# Weighing a donor level at 200 K

A model semiconductor has six conduction-band valleys along ⟨100⟩ and is strained by 0.12 % along [001]. Each donor either is ionised or holds one electron in one of six 1s orbital states, each with two spin choices. There are no acceptors, the free electrons are non-degenerate, and the donor levels don't shift with density.

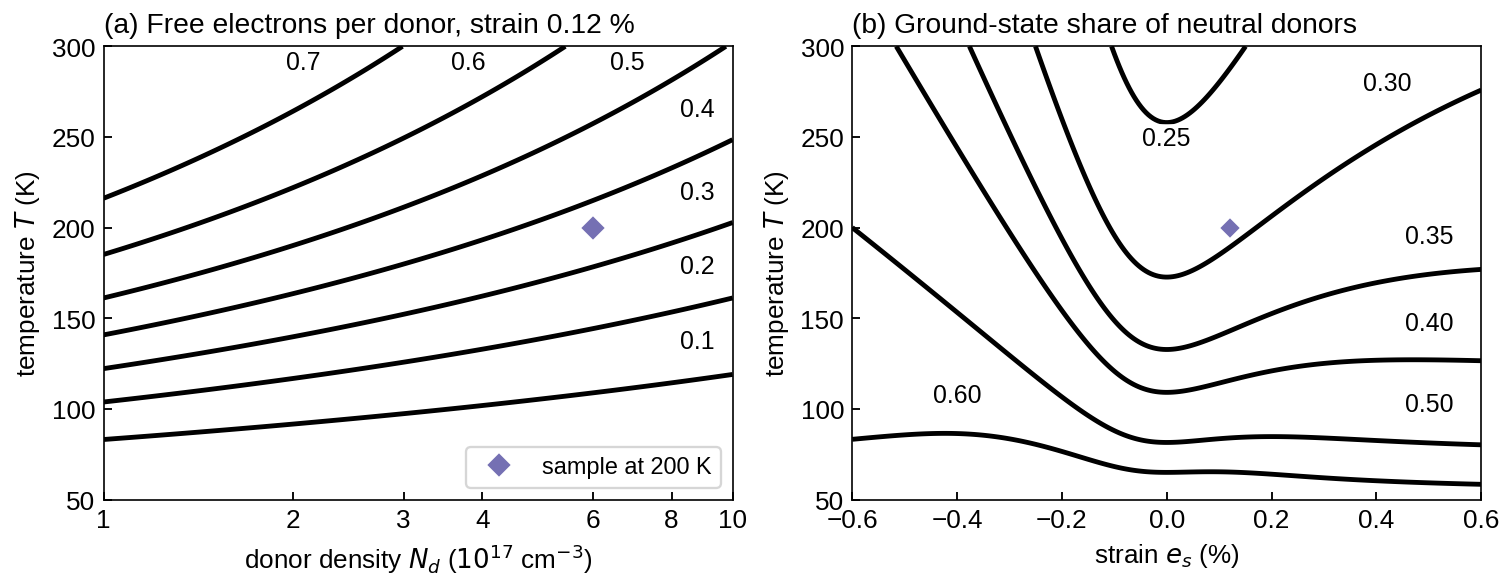

## Exercise

At 200 K the effective density of states, referred to the lowest band edge and including all valleys, is $N_c = 1.25\times10^{19}\ \mathrm{cm^{-3}}$.

1. Estimate the binding energy $E_b$ of the donor ground state below that edge.
2. What would you have found by assuming that every neutral donor is in its ground state?

## Solution

**1.** Let $n$ be the free-electron density, $N_d$ the donor density and $p$ the ground-state share of neutral donors. Ionised donors number $n$, and neutral donors in the ground state $p(N_d-n)$. In equilibrium their ratio is

$$\frac{p\,(N_d-n)}{n}=\frac{2n}{N_c}\,e^{E_b/kT}.$$

$E_b$ and $p$ don't depend on $N_d$, so any density along the 200 K line in panel (a) will do. The handiest is the crossing with the 0.5 contour, where $n=N_d/2$ and the equation shrinks to

$$E_b = kT\,\ln\frac{p\,N_c}{N_{1/2}}.$$

The crossing lies at $N_{1/2}\approx2.4\times10^{17}\ \mathrm{cm^{-3}}$. In panel (b) the diamond sits just on the 0.25 side of the 0.30 contour, so $p\approx0.29$. With $kT=17.2$ meV,

$$E_b\approx17.2\ \mathrm{meV}\times\ln 15.1\approx47\ \mathrm{meV}.$$

The logarithm is forgiving: a 5 % reading error moves the result by under 1 meV. The 200 K crossing with the 0.4 contour, put into the first equation, offers an independent check.

**2.** Setting $p=1$ adds $kT\ln(1/0.29)\approx21$ meV, giving about 68 meV. The excited 1s states give bound electrons more places to be, which lowers the free-electron density. A one-level model can imitate that only by making its level too deep.

Timing: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
